# Area-average curvature theorem: the uniform-plate assumption

## Statement

A thin film exerts a force per unit length $f_{ab}$ on one face of a plate with free edges. If the plate is uniform, its area-averaged curvature is the curvature that the area-averaged film force would produce, whatever the outline and however non-uniform the film:

$$(1-\nu)\langle\kappa_{ab}\rangle+\nu\langle\kappa_{cc}\rangle\delta_{ab}=\frac{h}{2D}\langle f_{ab}\rangle .$$

The assumption examined here is that the plate has uniform thickness. Let the thickness instead be $h=\bar h(1+\delta)$ with $\langle\delta\rangle=0$. For a circular wafer with axisymmetric thickness and an axisymmetric, equibiaxial film force $f=\bar f(1+\varphi)$, $\langle\varphi\rangle=0$, the mean curvature becomes

$$K=K_0\left[1-\frac{1+3\nu}{2}\,\langle\delta\varphi\rangle+O(\delta^2)\right],\qquad K_0=\frac{6(1-\nu)\bar f}{E\bar h^2}.$$

The first correction is therefore a correlation between wafer thickness and film force. It vanishes when either is uniform.

## Premises and conventions

- The plate is homogeneous, isotropic and linear elastic, with Young's modulus $E$, Poisson's ratio $\nu$ and bending stiffness $D=Eh^3/[12(1-\nu^2)]$. Kirchhoff kinematics and small slopes are used, and no external load acts.
- Thickness variations are split equally between the two faces, so the middle surface $z=0$ is plane before the film acts. Thickness gradients are small enough for plate theory to hold locally.
- The film lies on the face $z=h/2$. Its thickness is neglected in the moment arm, and $f_{ab}$ is the force present in the final state. Tension is positive.
- The deflection $w$ is positive toward the film side, and $\kappa_{ab}=\partial_a\partial_b w$. The strain at height $z$ is the middle-surface strain minus $z\kappa_{ab}$. A tensile film thus gives positive curvature.
- Angle brackets denote the area average over the plate. Repeated indices are summed, and

$$L(\kappa)_{ab}=(1-\nu)\kappa_{ab}+\nu\kappa_{cc}\delta_{ab}.$$

## Where uniformity enters

Apply the principle of virtual work with a virtual deflection $\delta_v w$ and no virtual in-plane displacement. Because the middle surface is plane, the middle-surface strain contributes nothing to the bending moment of the plate. The balance is

$$\int\left[D\,L(\kappa)_{ab}-\frac h2 f_{ab}\right]\partial_a\partial_b(\delta_v w)\,dA=0 .\tag{1}$$

The edges are free, so any quadratic deflection $\delta_v w=\tfrac12c_{ab}x_ax_b$ with constant symmetric $c_{ab}$ is admissible. Its curvature is $c_{ab}$ everywhere. Since $c_{ab}$ is arbitrary,

$$\langle D\,L(\kappa)_{ab}\rangle=\tfrac12\langle h f_{ab}\rangle .\tag{2}$$

Uniform thickness has not yet been used. It enters at the next step: if $D$ and $h$ are constants, they leave the averages, and (2) becomes the theorem. The map $L$ can be inverted for $-1<\nu<1$, because it multiplies the trace by $1+\nu$ and the traceless part by $1-\nu$. The average force therefore fixes the whole average curvature tensor.

If the thickness varies, both sides of (2) contain averages of products. The left side weights curvature by stiffness, and the right side weights film force by moment arm.

## First correction for any outline

Write $D=D_0(1+\delta)^3$, where $D_0$ is the stiffness at thickness $\bar h$. Let $\kappa^0_{ab}$ be the local curvature that the same film force produces in the uniform plate of thickness $\bar h$. The actual curvature differs from $\kappa^0_{ab}$ by terms of order $\delta$. To first order, (2) gives

$$L(\langle\kappa\rangle-\langle\kappa^0\rangle)_{ab}
=\frac{\bar h}{2D_0}\langle\delta f_{ab}\rangle-3\langle\delta\,L(\kappa^0)_{ab}\rangle .\tag{3}$$

The first term is the change of moment arm. The second is the change of stiffness, with the factor 3 coming from $D\propto h^3$.

For a uniform film force, $\kappa^0_{ab}$ is uniform as well. Both terms in (3) are then proportional to $\langle\delta\rangle=0$. A thickness variation alone does not change the average curvature at first order, for any outline.

## Reduction to the circular wafer

Let $f_{ab}=f(r)\delta_{ab}$ and $\delta=\delta(r)$ on a disc of radius $R$. By rotational symmetry $\langle\kappa_{ab}\rangle=K\delta_{ab}$, with

$$K=\tfrac12\langle\kappa_{rr}+\kappa_{\theta\theta}\rangle=\frac{w'(R)}{R}.$$

The correction requires the local curvature of the uniform wafer. Define the total moments

$$P_r=D_0(\kappa^0_{rr}+\nu\kappa^0_{\theta\theta})-\tfrac12\bar h f,\qquad
P_\theta=D_0(\kappa^0_{\theta\theta}+\nu\kappa^0_{rr})-\tfrac12\bar h f .$$

Equilibrium without transverse load is $(rP_r)'-P_\theta=0$. Inserting $\kappa^0_{rr}=w''$ and $\kappa^0_{\theta\theta}=w'/r$ gives

$$D_0\frac{d}{dr}\left(\kappa^0_{rr}+\kappa^0_{\theta\theta}\right)=\frac{\bar h}{2}\frac{df}{dr}.$$

Hence the trace of the curvature follows the local film force up to a constant:

$$\kappa^0_{cc}=\frac{\bar h f}{2D_0}+\text{constant},\qquad
\langle\delta\,\kappa^0_{cc}\rangle=\frac{\bar h\bar f}{2D_0}\langle\delta\varphi\rangle .\tag{4}$$

Take the trace of (3), use (4), and divide by $2(1+\nu)$:

$$K-K_0=\frac{\bar h\bar f}{2D_0}\left[\frac1{1+\nu}-\frac32\right]\langle\delta\varphi\rangle .$$

The theorem gives $K_0=\bar h\bar f/[2D_0(1+\nu)]$. Division by this value yields

$$\frac{K-K_0}{K_0}=\left[1-\frac{3(1+\nu)}2\right]\langle\delta\varphi\rangle
=-\frac{1+3\nu}{2}\langle\delta\varphi\rangle .\tag{5}$$

This proves the stated correction. For $\nu\ge0$, the stiffness term outweighs the moment-arm term: a wafer that is thicker where the film force is larger has a smaller average curvature than the theorem predicts.

The Cauchy–Schwarz inequality also bounds the first-order correction when only the root-mean-square variations are known:

$$\left|\frac{K-K_0}{K_0}\right|\le\frac{1+3\nu}{2}\sqrt{\langle\delta^2\rangle\langle\varphi^2\rangle}\qquad(\nu\ge0).$$

Equality holds when the two profiles are proportional.

## Size for a radial nitride thickness gradient

Consider a model wafer with a nitride film of uniform equibiaxial stress $\sigma$ and thickness $t(r)$, so that $f=\sigma t$. With $\rho=r/R$ and $g=2\rho^2-1$, take

$$t=\bar t(1+pg),\qquad h=\bar h(1+qg).$$

The area averages are $\langle g\rangle=0$ and $\langle g^2\rangle=\int_0^1(2\rho^2-1)^2\,2\rho\,d\rho=\tfrac13$. Equation (5) becomes

$$\frac{K-K_0}{K_0}=-\frac{1+3\nu}{6}\,pq .\tag{6}$$

All input values are assumed model parameters:

| Quantity | Assumed value |
|---|---|
| Mean wafer thickness $\bar h$ | 0.775 mm |
| Wafer thickness, centre minus edge | 0.008 mm |
| Mean nitride thickness $\bar t$ | 200 nm |
| Nitride thickness, edge minus centre | 40 nm |
| Film stress $\sigma$ | 0.5 GPa |
| Wafer modulus $E$ | 150 GPa |
| Wafer Poisson's ratio $\nu$ | 0.25 |

Half of each edge-to-centre difference, divided by the mean, gives $p=$ 0.100 and $q=$ −0.00516. The uniform-plate curvature is $K_0=$ 0.00499 m⁻¹. The contributions to its relative change are:

| Contribution | Formula | Relative change |
|---|---|---|
| Moment arm | $pq/3$ | −1.72 × 10⁻⁴ |
| Bending stiffness | $-(1+\nu)pq/2$ | 3.23 × 10⁻⁴ |
| Sum | $-(1+3\nu)pq/6$ | 1.51 × 10⁻⁴ |

The sum is positive because the film is thicker at the edge while the wafer is thinner there. Reversing one of the two gradients reverses its sign. The radius $R$ and the stress $\sigma$ cancel from the relative correction.

If the mean stress is inferred from $K$ with the uniform-plate formula and the two mean thicknesses, the first-order error is 0.0753 MPa.

This can be compared with the local effect of the film gradient. From (4), half the trace of the curvature in the uniform wafer deviates from $K_0$ by the fraction $(1+\nu)\varphi/2$. At the edge this is 6.25 %. The average removes that deviation completely in a uniform wafer. With the assumed wafer profile, a relative change of 0.0151 % remains at first order.

## Next order and a direct solution

The second-order term for a uniform film follows from the same balance. With $\varphi=0$, the first-order change of curvature is driven by the isotropic moment $(\delta-3\delta)\bar h\bar f/2$. Its trace is therefore $-\delta\,\bar h\bar f/D_0$, with zero average by the theorem. Keeping second-order terms in the trace of (2) gives

$$\frac{K-K_0}{K_0}=-3\langle\delta^2\rangle+3(1+\nu)\langle\delta^2\rangle
=3\nu\langle\delta^2\rangle=\nu q^2 .\tag{7}$$

For the model wafer this contributes 6.66 × 10⁻⁶.

A direct solution tests both results without expanding in $\delta$. Write the slope as $w'=(\bar h\bar fR/2D_0)\,s(\rho)$ and make the following energy stationary:

$$U=\int_0^1\left\{\frac{(1+qg)^3}{2}\left[s'^2+\frac{s^2}{\rho^2}+\frac{2\nu ss'}{\rho}\right]-(1+qg)(1+pg)\left(s'+\frac s\rho\right)\right\}\rho\,d\rho .$$

Its stationarity condition is (1) for axisymmetric deflections. With $s$ expanded in the five powers $\rho,\rho^3,\ldots,\rho^9$, the relative change is $(1+\nu)s(1)-1=$ 1.58 × 10⁻⁴. The sum of (6) and (7) is 1.57 × 10⁻⁴. For these parameters, the first correction (6) alone agrees with the direct solution to within a tenth of its value.

The test of (6) and (7) against the direct solution is extended here to other wafer thickness differences, with the mean wafer thickness held at 0.775 mm, the mean nitride thickness at 200 nm, its edge-to-centre difference at 40 nm and $\nu=$ 0.25. The straight line (6) touches the direct solution at uniform wafer thickness and falls below it on both sides. Adding (7) reproduces most of the upward bend.

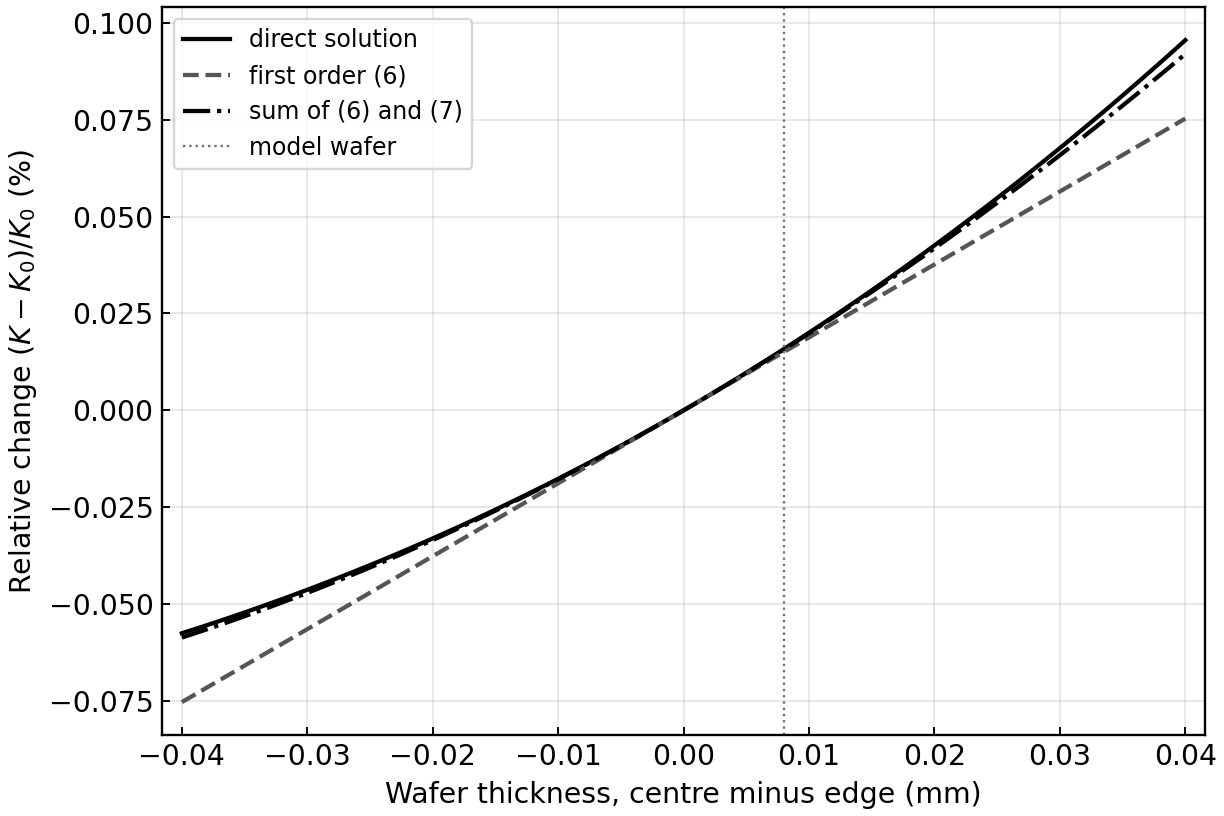

